Dimerisation correction to the pressure order and activation energy of ligand exchange

Trimethylaluminium gas is treated here as a mixture of monomers, Al(CH₃)₃, and dimers, Al₂(CH₃)₆. If the monomer alone attacks the AlF₃ surface, the etch rate follows the monomer pressure, while a gauge reads the pressure of both species together. The monomer share depends on pressure and on temperature, so it changes both the measured reaction order and the measured activation energy. In the dimer-rich limit the order is 1/2, and the apparent activation energy at fixed total precursor pressure is E + D/2, where E is the barrier of the monomer reaction and D is the dissociation enthalpy of the dimer.

1. Premises and conventions

The overall removal reaction of the model is

AlF₃(s) + 2 Al(CH₃)₃(g) → 3 AlF(CH₃)₂(g).

The rate law is a separate premise and is not read off from these coefficients. The premises are:

(a) The gas is ideal. The monomer has partial pressure p₁ and the dimer p₂. The total precursor pressure is P = p₁ + p₂. The pressure of an inert carrier gas is not counted in P.

(b) The reaction Al₂(CH₃)₆ ⇌ 2 Al(CH₃)₃ is at equilibrium in the gas. Consumption at the surface does not disturb this equilibrium, and there are no pressure gradients between gauge and surface.

(c) Dimers do not react with the surface. Monomers remove AlF₃ at the rate r = k p₁, where r is taken at one fixed state of the surface.

(d) The rate constant is k = k₀ exp(−E/RT), with k₀ and E independent of temperature. R is the gas constant and T the absolute temperature.

(e) Gas and surface have the same temperature T. Section 7 changes this premise.

(f) D is positive and is counted per mole of dimer, that is, per two moles of monomer formed. D and the standard dissociation entropy ΔS are constant over the temperature range used.

The two measured quantities are defined as local logarithmic slopes:

n = ∂ln r/∂ln P at constant T,
E_app = −R ∂ln r/∂(1/T) at constant P.

2. The monomer pressure

With the standard pressure p°, the equilibrium constant of dissociation is

K = (p₁/p°)²/(p₂/p°) = p₁²/(p₂ p°).

It is convenient to combine K and p° into one quantity with the unit of pressure:

q = K p° = p° exp(ΔS/R − D/RT).

The equilibrium condition then reads p₂ = p₁²/q. Inserting it into P = p₁ + p₂ gives

P = p₁ + p₁²/q,  or  p₁² + q p₁ − qP = 0.

The product of the two roots of this quadratic is −qP, which is negative, so one root is positive and the other negative. A pressure must be positive, hence

p₁ = (q/2)(s − 1),  with s = √(1 + 4P/q).

The number s is larger than 1 and fixes the composition of the gas. To see this, write the dimer pressure and the total pressure in terms of p₁ and s:

p₂ = p₁²/q = p₁(s − 1)/2,
P = p₁ + p₂ = p₁(s + 1)/2.

The fraction of gas molecules that are monomers is therefore

x = p₁/P = 2/(s + 1).

When P/q tends to zero, s tends to 1 and x tends to 1: the gas is all monomer. When P/q tends to infinity, s tends to infinity and x tends to zero: this is the dimer-rich limit.

3. The pressure order

Take the differential of P = p₁ + p₁²/q, letting both p₁ and q vary:

dP = (1 + 2p₁/q) dp₁ − (p₁²/q²) dq.

Replace dp₁ by p₁ d ln p₁ and dq by q d ln q, and use p₁²/q = p₂:

dP = (p₁ + 2p₂) d ln p₁ − p₂ d ln q.

At constant temperature q is constant, so the last term vanishes. The rate constant k is constant too, so d ln r = d ln p₁. With dP = P d ln P the order is

n = P/(p₁ + 2p₂).

From Section 2, p₁ + 2p₂ = p₁ + p₁(s − 1) = p₁ s, and P = p₁(s + 1)/2. The order becomes

n = (s + 1)/(2s) = 1/2 + 1/(2s).

Since s lies between 1 and infinity, n lies between 1 and 1/2. The elementary surface step remains first order in monomer throughout. The lower measured order comes from the gas: raising P shifts the equilibrium towards dimers, so the monomer pressure grows less than in proportion to P.

4. The apparent activation energy

Two factors of the rate depend on temperature at constant P: the rate constant k and the monomer pressure p₁. The logarithm of the rate is

ln r = ln k₀ − E/RT + ln p₁.

Applying −R ∂/∂(1/T) at constant P gives

E_app = E − R (∂ln p₁/∂ln q) · d ln q/d(1/T).

The first factor follows from the differential in Section 3. Setting dP = 0 gives

∂ln p₁/∂ln q = p₂/(p₁ + 2p₂).

This equals 1 − n, because

1 − n = (p₁ + 2p₂ − P)/(p₁ + 2p₂) = p₂/(p₁ + 2p₂).

The second factor follows from ln q = ln p° + ΔS/R − D/RT:

d ln q/d(1/T) = −D/R.

The two minus signs cancel, and the result is

E_app = E + (1 − n)D = E + (D/2)(1 − 1/s).

The correction is positive because heating dissociates dimers and so raises the monomer pressure at fixed P. This gain adds to the gain in k.

The sum of the two exponents, n and 1 − n, can be checked by a scaling argument. If P and q are both multiplied by the same factor, s is unchanged and p₁ = (q/2)(s − 1) is multiplied by that factor. A function with this property has logarithmic slopes in P and q that add up to 1, by Euler's theorem for homogeneous functions.

5. The dimer-rich limit

Let P/q tend to infinity. Then s tends to infinity, and

n → 1/2,  E_app → E + D/2.

The same limit can be read from the rate itself. The ratio of p₁ to √(qP) tends to 1, so the leading form of the rate is

r ≈ k √(qP) = k₀ √(p° P) exp(ΔS/2R) exp(−(E + D/2)/RT).

The square root produces both halves: it halves the exponent of P and it halves the enthalpy in q. In terms of moles, one mole of monomer comes from half a mole of dimer and costs D/2. If the dissociation enthalpy is instead quoted per mole of monomer formed, that value is already D/2 and must not be halved again.

In the opposite limit, P/q → 0, the formulas give n → 1 and E_app → E.

At a finite pressure the distance from the dimer-rich limit is known exactly within the model. The order exceeds 1/2 by

δ = 1/(2s),

and the apparent activation energy falls short of E + D/2 by D/(2s) = δD. Solving for the pressure, the order lies within a chosen tolerance δ of 1/2 (with 0 < δ < 1/2) when

P/q ≥ (1/(4δ²) − 1)/4.

For a tolerance of 0.05 the total pressure must be at least 24.8 times q.

6. Using the result on rate data

Suppose n has been measured at the temperature and pressure of interest and lies between 1/2 and 1. Under the premises above, the barrier of the monomer reaction is

E = E_app − (1 − n)D.

The measured order also fixes q. From n = 1/2 + 1/(2s) follows s = 1/(2n − 1). Inserting this into q = 4P/(s² − 1) gives

q = P(2n − 1)²/[n(1 − n)].

An Arrhenius plot of ln r against 1/T at fixed P is curved. Since D is positive, q falls on cooling, so s rises and E_app rises with it. The plot is therefore steeper at its cold end. A single straight line through such data returns a slope that depends on the temperature window and on P.

7. What must be held fixed

The result E + D/2 belongs to fixed P and to a common temperature of gas and surface. Two other arrangements follow from the same equations.

Gas and surface at different temperatures. Let the monomer pressure be set by equilibrium at a gas temperature T_g, and let it reach a surface at temperature T_s unchanged. The rate is then r = k(T_s) p₁(P, T_g). If T_s is varied while T_g and P stay constant, p₁ is constant and the apparent activation energy is E. The order is still 1/2 + 1/(2s), with q in s evaluated at T_g. An order near 1/2 thus does not by itself prove that D/2 is contained in the measured slope.

A fixed dose in a closed volume. Let N moles of Al(CH₃)₃ units, free or bound in dimers, be held in a volume V. Each dimer contains two units, so the conserved amount corresponds to

p₁ + 2p₂ = G,  with G = NRT/V.

With p₂ = p₁²/q this is again a quadratic, 2p₁² + q p₁ − qG = 0, and its positive root is

p₁ = (q/4)(w − 1),  with w = √(1 + 8G/q).

To find the order in G, take the differential at constant q: dG = (p₁ + 4p₂) d ln p₁. The root gives p₂ = p₁(w − 1)/4, hence p₁ + 4p₂ = p₁ w and G = p₁(w + 1)/2. The order in G is

m = G/(p₁ + 4p₂) = 1/2 + 1/(2w).

The scaling argument of Section 4 applies here as well, so the slope of ln p₁ in ln q is 1 − m. In addition, G itself rises in proportion to T. Since −R d ln T/d(1/T) = RT, the apparent activation energy at fixed dose and volume is

E_dose = E + (1 − m)D + mRT.

In the dimer-rich limit this tends to E + D/2 + RT/2. The order in dose is again 1/2, but the activation energy carries an extra RT/2 because the volume, not the pressure, is fixed.

8. Numerical illustration: trimethylaluminium on AlF₃ at low temperature

The total precursor pressure is 200 Pa, the temperature of gas and surface is 300 K, and the standard pressure is 100 kPa. The energies and the entropy are assumed model parameters: E = 50 kJ/mol, D = 80 kJ/mol and ΔS = 170 J/(mol K). The results below are those of the model.

Step 1, equilibrium. The formula for q gives

q = p° exp(ΔS/R − D/RT) = 0.893 Pa.

The total pressure is more than 100 times this value, so the gas is dimer-rich.

Step 2, gas composition. The square root is s = √(1 + 4P/q) = 30.0. The monomer fraction is x = 2/(s + 1) = 0.0646, and the monomer pressure is p₁ = xP = 12.9 Pa.

Step 3, order. The order is n = 1/2 + 1/(2s) = 0.517. Doubling the total pressure at this temperature multiplies the etch rate by 1.43, compared with √2 = 1.41 in the dimer-rich limit and 2 for a gas of pure monomer. The order stays within 0.05 of 1/2 at total pressures above 22.1 Pa.

Step 4, activation energy. The local value is

E_app = E + (1 − n)D = 88.7 kJ/mol,

and the dimer-rich limit is E + D/2 = 90 kJ/mol. Reading E_app as the barrier of the surface reaction would overestimate that barrier by 38.7 kJ/mol.

Step 5, warming at the same total pressure. The same formulas and parameters give:

T = 300 K: x = 0.0646, n = 0.517, E_app = 88.7 kJ/mol
T = 350 K: x = 0.477, n = 0.657, E_app = 77.5 kJ/mol
T = 400 K: x = 0.935, n = 0.939, E_app = 54.9 kJ/mol

Temperature is varied at fixed total precursor pressures of 20 Pa, 200 Pa and 2000 Pa, with E, D and ΔS as above, and E_app is plotted for each pressure. Every curve falls from near E + D/2 at the cold end towards E at the warm end. A higher pressure shifts this fall to higher temperatures.

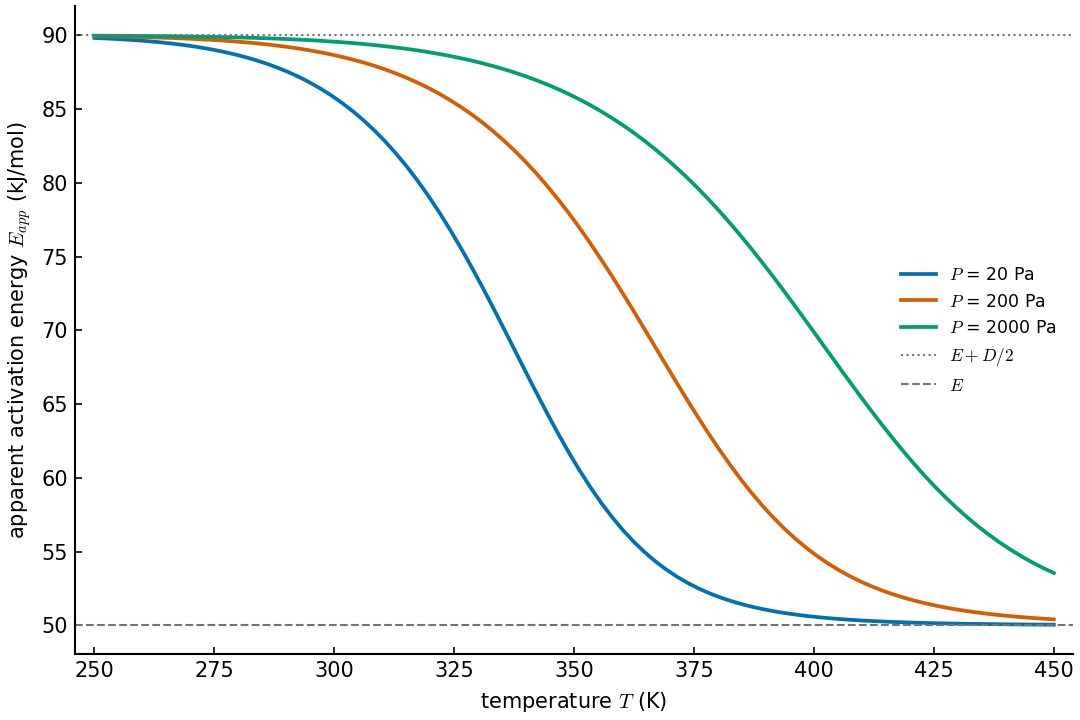

Step 6, recovering the barrier. Two model rates, at 290 K and 310 K and the same total pressure, define an Arrhenius slope of 88.6 kJ/mol. This agrees with the local value at 300 K to within 1 percent. Subtracting (1 − n)D, with n taken at 300 K, leaves 50.0 kJ/mol as the estimate of the monomer barrier, against the assumed 50 kJ/mol.